Dear colleague,

Orbital-optimised coupled cluster theory (OCC) omits the single excitations and rotates the orbitals in their place, and it assumes that this rotation is unitary. Dropping that assumption gives the non-orthogonal variant, NOCC. I shall show you where unitarity enters and derive the leading energy difference between the two methods. For H₂ in the 6-31G basis that difference is zero, and for a model with three electrons it is not.

## The Lagrangian

Take $N$ electrons in a finite basis of real orthonormal spin orbitals with creation operators $c_p^\dagger$, and a real symmetric Hamiltonian $H$ made of one- and two-body terms. Its ground state $\Psi$, the full configuration interaction (FCI) state, has energy $E_\mathrm{FCI}$. I assume that $\Psi$ is nondegenerate and overlaps the reference determinant $|0\rangle$. The indices $i,j$ label orbitals occupied in $|0\rangle$, $a,b$ empty ones and $p,q$ either kind; $\tau_{ai}=c_a^\dagger c_i$ is a single excitation. All parameters are real.

The cluster operator $T=T_2+\dots+T_N$ contains every excitation of rank two and higher. The operator $\Lambda$ contains the corresponding de-excitations, with Lagrange multipliers as coefficients. Any departure from FCI therefore comes from the way the singles are replaced. The Lagrangian is

$$\mathcal L=\langle L|H_\kappa|R\rangle,\qquad |R\rangle=e^{T}|0\rangle,\qquad \langle L|=\langle0|(1+\Lambda)e^{-T},\tag{1}$$

with $\langle L|R\rangle=1$ and

$$H_\kappa=e^{-\kappa}He^{\kappa},\qquad \kappa=\sum_{ai}\left(x_{ai}\tau_{ai}+y_{ai}\tau_{ai}^\dagger\right).\tag{2}$$

Stationarity with respect to $\Lambda$ gives the amplitude equations, $\langle\mu|e^{-T}H_\kappa e^{T}|0\rangle=0$ for each determinant $\mu$ of rank two or higher. Stationarity with respect to $T$ fixes the multipliers. Call the resulting value of the Lagrangian $W(x,y)$. Because $\mathcal L$ is stationary in $T$ and $\Lambda$, their response drops out of the first derivatives of $W$. Since $H_\kappa=H+[H,\kappa]+\dots$, the orbital gradients at $\kappa=0$ are

$$\frac{\partial W}{\partial x_{ai}}=G_{ai},\qquad \frac{\partial W}{\partial y_{ai}}=G_{ia},\qquad G_{pq}=\langle L|[H,c_p^\dagger c_q]|R\rangle .\tag{3}$$

## Where unitarity enters

A real unitary rotation has an antisymmetric generator, $y_{ai}=-x_{ai}$. One parameter per orbital pair is left, and its gradient is $G_{ai}-G_{ia}$. Define $O_{pq}=c_p^\dagger[c_q,H]$ and the generalised Fock matrix of the symmetrised coupled cluster densities,

$$F_{pq}=\tfrac12\langle L|\left(O_{pq}+O_{pq}^\dagger\right)|R\rangle .$$

The product rule for commutators gives $[H,c_p^\dagger c_q]=O_{qp}^\dagger-O_{pq}$. With the rotation absorbed into the orbitals, the OCC condition is thus

$$G_{ai}-G_{ia}=2\,(F_{ia}-F_{ai})=0 .\tag{4}$$

This leaves the sum $G_{ai}+G_{ia}$ unconstrained. NOCC varies $x$ and $y$ independently and requires both gradients to vanish.

Now compare this with what FCI requires. The right and left ground states of $H_\kappa$ are $e^{-\kappa}|\Psi\rangle$ and $\langle\Psi|e^{\kappa}$. The ket in (1) has no singly excited component. The bra obeys $\langle L|\tau_{ai}|R\rangle=\langle0|(1+\Lambda)\tau_{ai}|0\rangle=0$, because $\tau_{ai}$ commutes with $T$ and $\Lambda$ has no singles. For (1) to represent the two eigenvectors, two singles projections must therefore vanish:

$$\langle0|\tau_{ai}^\dagger e^{-\kappa}|\Psi\rangle=0,\qquad \langle\Psi|e^{\kappa}\tau_{ai}e^{-\kappa}|\Psi\rangle=0 .\tag{5}$$

These conditions are also sufficient, provided the transformed ket still overlaps $|0\rangle$. The ket then defines a $T$ without singles, and the bra a $\Lambda$ without singles. The Lagrangian equals $E_\mathrm{FCI}$ and is stationary in $T$ and $\Lambda$, since both vectors are eigenvectors. It is stationary in $\kappa$ too, since a change of $\kappa$ alters $H_\kappa$ by a commutator whose matrix element between these eigenvectors is zero.

For a unitary rotation, the first condition in (5) defines the Brueckner orbitals of $\Psi$. The second says that the one-particle density matrix has no occupied–empty block, as holds for natural orbitals. OCC can thus reproduce the FCI bra and ket if one determinant meets both conditions, and cannot otherwise. NOCC has two parameters per orbital pair for the two conditions.

## The first correction

To order the terms, write $H=H_0+\eta V$ with $H_0=\sum_p\varepsilon_pc_p^\dagger c_p$, positive gaps $\Delta_{ai}=\varepsilon_a-\varepsilon_i$ and a perturbation $V$ of at most two-body rank. I follow the solution that becomes $|0\rangle$ as $\eta\to0$. I measure $\kappa$ from the Brueckner orbitals of $\Psi$, chosen to become the orbitals of $H_0$ in that limit.

In these orbitals $|\Psi\rangle=(1+C_2+C_3+\dots)|0\rangle$, where $C_n$ excites $n$ electrons. Each order of $V$ excites at most two, so $C_2=O(\eta)$, while $C_3$ and $C_4$ are $O(\eta^2)$. The second condition in (5) is then violated at $\kappa=0$ by

$$\gamma_{ai}=\frac{\langle\Psi|\tau_{ai}|\Psi\rangle}{\langle\Psi|\Psi\rangle}=\langle0|C_3^\dagger\,\tau_{ai}\,C_2|0\rangle+O(\eta^4).\tag{6}$$

The mismatch is of third order, and its leading term needs a triple excitation.

First locate the NOCC solution. Excitations commute with each other, and $\langle0|[\tau_{bj}^\dagger,\tau_{ai}]|0\rangle=\delta_{ab}\delta_{ij}$. Linearising (5) in $\kappa$ therefore gives

$$-x_{ai}+O(\eta y)=0,\qquad \gamma_{ai}+y_{ai}+O(\eta^2y)=0 .$$

The Jacobian of this system is nonsingular at $\eta=0$. By the implicit function theorem, (5) has a solution for small $\eta$, namely

$$x^*_{ai}=O(\eta^4),\qquad y^*_{ai}=-\gamma_{ai}+O(\eta^4).\tag{7}$$

Hence $E_\mathrm{NOCC}=E_\mathrm{FCI}$. If the third-order term of $\gamma$ is nonzero, this point violates $y=-x$.

Next find the curvature of $W$. At $\eta=0$, $H_\kappa$ is a one-body operator and cannot connect $|0\rangle$ to rank two or higher, so $T=0$. Using $[H_0,\tau_{ai}]=\Delta_{ai}\tau_{ai}$ and $[H_0,\tau_{ai}^\dagger]=-\Delta_{ai}\tau_{ai}^\dagger$, the quadratic part of $W$ is

$$\tfrac12\langle0|[[H_0,\kappa],\kappa]|0\rangle=-\sum_{ai}\Delta_{ai}\,x_{ai}\,y_{ai}.$$

The positive gaps make the amplitude equations nonsingular, so $W$ is smooth and its curvature changes by $O(\eta)$ when the perturbation is switched on. At a distance $\rho$ from the stationary point (7),

$$W=E_\mathrm{FCI}-\sum_{ai}\Delta_{ai}\,(x_{ai}-x^*_{ai})(y_{ai}-y^*_{ai})+O(\eta\rho^2,\rho^3).\tag{8}$$

Finally impose unitarity. With $y=-x$ and $\rho=O(\eta^3)$, equation (8) becomes

$$W=E_\mathrm{FCI}+\sum_{ai}\Delta_{ai}\,x_{ai}(x_{ai}-\gamma_{ai})+O(\eta^7).$$

Its minimum lies at $x_{ai}=\gamma_{ai}/2$. To this order the OCC orbitals sit halfway between the Brueckner orbitals, $x=0$, and those meeting the natural-orbital condition, $x=\gamma$. The correction gained by dropping unitarity is

$$\boxed{\;\delta E=E_\mathrm{NOCC}-E_\mathrm{OCC}=\frac14\sum_{ai}\Delta_{ai}\,\gamma_{ai}^2+O(\eta^7).\;}\tag{9}$$

The leading term is of sixth order and is not negative. Where it is nonzero, OCC lies below FCI for small $\eta$, so you cannot use the OCC energy as an upper bound.

You can also obtain the correction without knowing $\Psi$. Differentiating (8) at the OCC point gives $G_{ai}=G_{ia}=-\Delta_{ai}\gamma_{ai}/2$ to leading order. The two gradients are equal, as (4) demands, and their unconstrained sum measures the error:

$$\delta E=\sum_{ai}\frac{(G_{ai}+G_{ia})^2}{4\Delta_{ai}}+O(\eta^7).\tag{10}$$

## Its size in H₂

Two electrons have no triple excitation, so (6) gives $\gamma=0$. For their singlet ground state the correction vanishes without any expansion in $\eta$. The spatial wavefunction is $\sum_{pq}M_{pq}\phi_p(1)\phi_q(2)$, where the $\phi_p$ are spatial orbitals and $M$ is real and symmetric. An orthogonal rotation diagonalises $M$ and leaves a sum of doubly occupied configurations. Take the one of largest weight as reference. Then there are no singles and the density matrix is diagonal, so one unitary rotation meets both conditions in (5), and $\delta E=0$.

The gradients show the same thing. With $e^T=1+T_2$, the amplitude equations are the eigenvalue problem of $H$ in the space of the reference and the doubles. The multiplier equations make $\langle L|$ the corresponding left eigenvector. In orthonormal orbitals that matrix is symmetric, so $\langle L|\propto\langle R|$, and transposing the commutator in (3) gives $G_{ia}=-G_{ai}$. The sum in (10) is zero even before the orbitals are optimised.

For the numerical check I use atomic units and fixed nuclei at an assumed separation of 1.4 bohr; the numbers belong to this model of the molecule. The 6-31G basis puts two s functions on each atom. One contracts normalised Gaussians of exponents 18.7311370, 2.8253937 and 0.6401217 with coefficients 0.03349460, 0.23472695 and 0.81375733. The other is a single Gaussian of exponent 0.1612778.

For two normalised Gaussians with exponents $\alpha,\beta$ and separation $r$, put $\sigma=\alpha+\beta$ and $\nu=\alpha\beta/\sigma$. Their overlap and kinetic energy integrals are

$$S=\left(2\sqrt{\alpha\beta}/\sigma\right)^{3/2}e^{-\nu r^2},\qquad K=\nu\,(3-2\nu r^2)\,S .$$

Their product is a Gaussian cloud of weight $S$, centred at the exponent-weighted mean position. Two clouds a distance $d$ apart repel with energy $SS'\operatorname{erf}(\omega d)/d$, where $\omega^{-2}=1/\sigma+1/\sigma'$. A proton is the limit $\sigma'\to\infty$ with $S'=-1$.

The basis yields two $\sigma_g$ and two $\sigma_u$ orbitals, and six configurations of symmetry $^1\Sigma_g^+$. These are the reference $1\sigma_g^2$, the single $1\sigma_g2\sigma_g$, and the doubles $2\sigma_g^2$, $1\sigma_u^2$, $1\sigma_u2\sigma_u$ and $2\sigma_u^2$. Symmetry leaves one occupied–empty rotation, which mixes $1\sigma_g$ with $2\sigma_g$ by the same angle for both spins. The energies, including nuclear repulsion, are:

| Wavefunction | Energy (hartree) |
|---|---|
| Hartree–Fock determinant | -1.126743 |
| Doubles in Hartree–Fock orbitals | -1.151610 |
| OCC | -1.151679 |
| FCI | -1.151679 |

In Hartree–Fock orbitals the two spin-summed gradients have opposite signs and the common magnitude 0.0126 hartree. Solving (4) rotates the orbitals by 0.005461 rad, and diagonalising the FCI matrix $M$ gives the same angle, 0.005461 rad. The unitary rotation lowers the energy by 1.88 meV, out of a correlation energy of magnitude 679 meV. The computed OCC and FCI energies then agree within 1 × 10⁻¹⁰ hartree, as $\delta E=0$ requires.

## A third electron

Since H₂ cannot test the coefficient in (9), take a model of three quantum dots, each with two orbitals and one electron, all of the same spin. Let $\tau_k$ raise the electron in dot $k$, and let $n_k$ be the occupation of its upper orbital. I assume the Hamiltonian

$$H=\Delta\sum_k n_k+\eta\Delta\sum_{k<l}d_kd_l,\qquad d_k=\tau_k+\tau_k^\dagger+n_k .$$

Each of the three doubles has first-order amplitude $-\eta/2$. Each couples to the triple with matrix element $2\eta\Delta$, and the triple costs $3\Delta$, so its second-order amplitude is $\eta^2$. The singles start at second order, so the Brueckner rotation leaves these leading amplitudes unchanged. Equations (6) and (9) then give, to leading order,

$$\gamma=-\tfrac12\eta^3\ \text{for each dot},\qquad \delta E=\tfrac34\Delta\gamma^2=\tfrac{3}{16}\,\Delta\,\eta^6 .$$

For an independent value I diagonalise $H$ to obtain $E_\mathrm{FCI}$ and $\gamma$. The Hamiltonian conserves the occupation of each dot and treats the dots alike, so there is again one rotation angle. I solve the doubles and triples equations at $x=0$, $\gamma/2$ and $\gamma$, and take $E_\mathrm{OCC}$ as the minimum of the parabola through the three energies. For three assumed couplings the model gives:

| $\eta$ | $\gamma$ | $(E_\mathrm{FCI}-E_\mathrm{OCC})/\Delta$ | $3\gamma^2/4$ | Ratio of the last two |
|---|---|---|---|---|
| 0.02 | −3.74 × 10⁻⁶ | 1.09 × 10⁻¹¹ | 1.05 × 10⁻¹¹ | 1.039 |
| 0.04 | −2.80 × 10⁻⁵ | 6.33 × 10⁻¹⁰ | 5.88 × 10⁻¹⁰ | 1.077 |
| 0.1 | −3.65 × 10⁻⁴ | 1.19 × 10⁻⁷ | 9.99 × 10⁻⁸ | 1.188 |

OCC lies below FCI in every row. Equation (9) predicts a ratio $1+O(\eta)$, and linear extrapolation of the first two rows to $\eta=0$ gives 1.00.

The energy of the three dots equals $E_\mathrm{FCI}$ in the Brueckner orbitals, $x=0$, and dips below it as a unitary rotation carries them towards $x=\gamma$; the bottom of the dip is the OCC energy. I plot $W-E_\mathrm{FCI}$ in units of $3\Delta\gamma^2/4$ against $x/\gamma$, with $y=-x$, for $\eta$ = 0.02 and 0.1. The weaker coupling lies closer to the leading-order parabola $4x(x-\gamma)/\gamma^2$, whose minimum is $-1$ at $x=\gamma/2$.

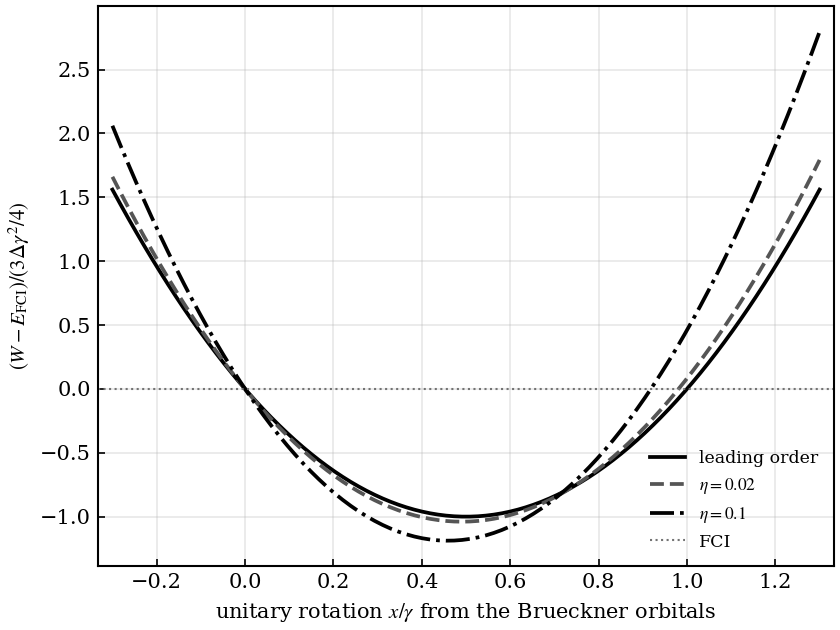

Equations (9) and (10) rest on a real symmetric Hamiltonian, all ranks from two to $N$, positive gaps and small $\eta$. The zero for H₂ rests on its having two electrons in a singlet. If you find that OCC matches FCI for H₂, you have therefore checked a case in which the two conditions in (5) coincide; the three dots show that one more electron can separate them.

With best regards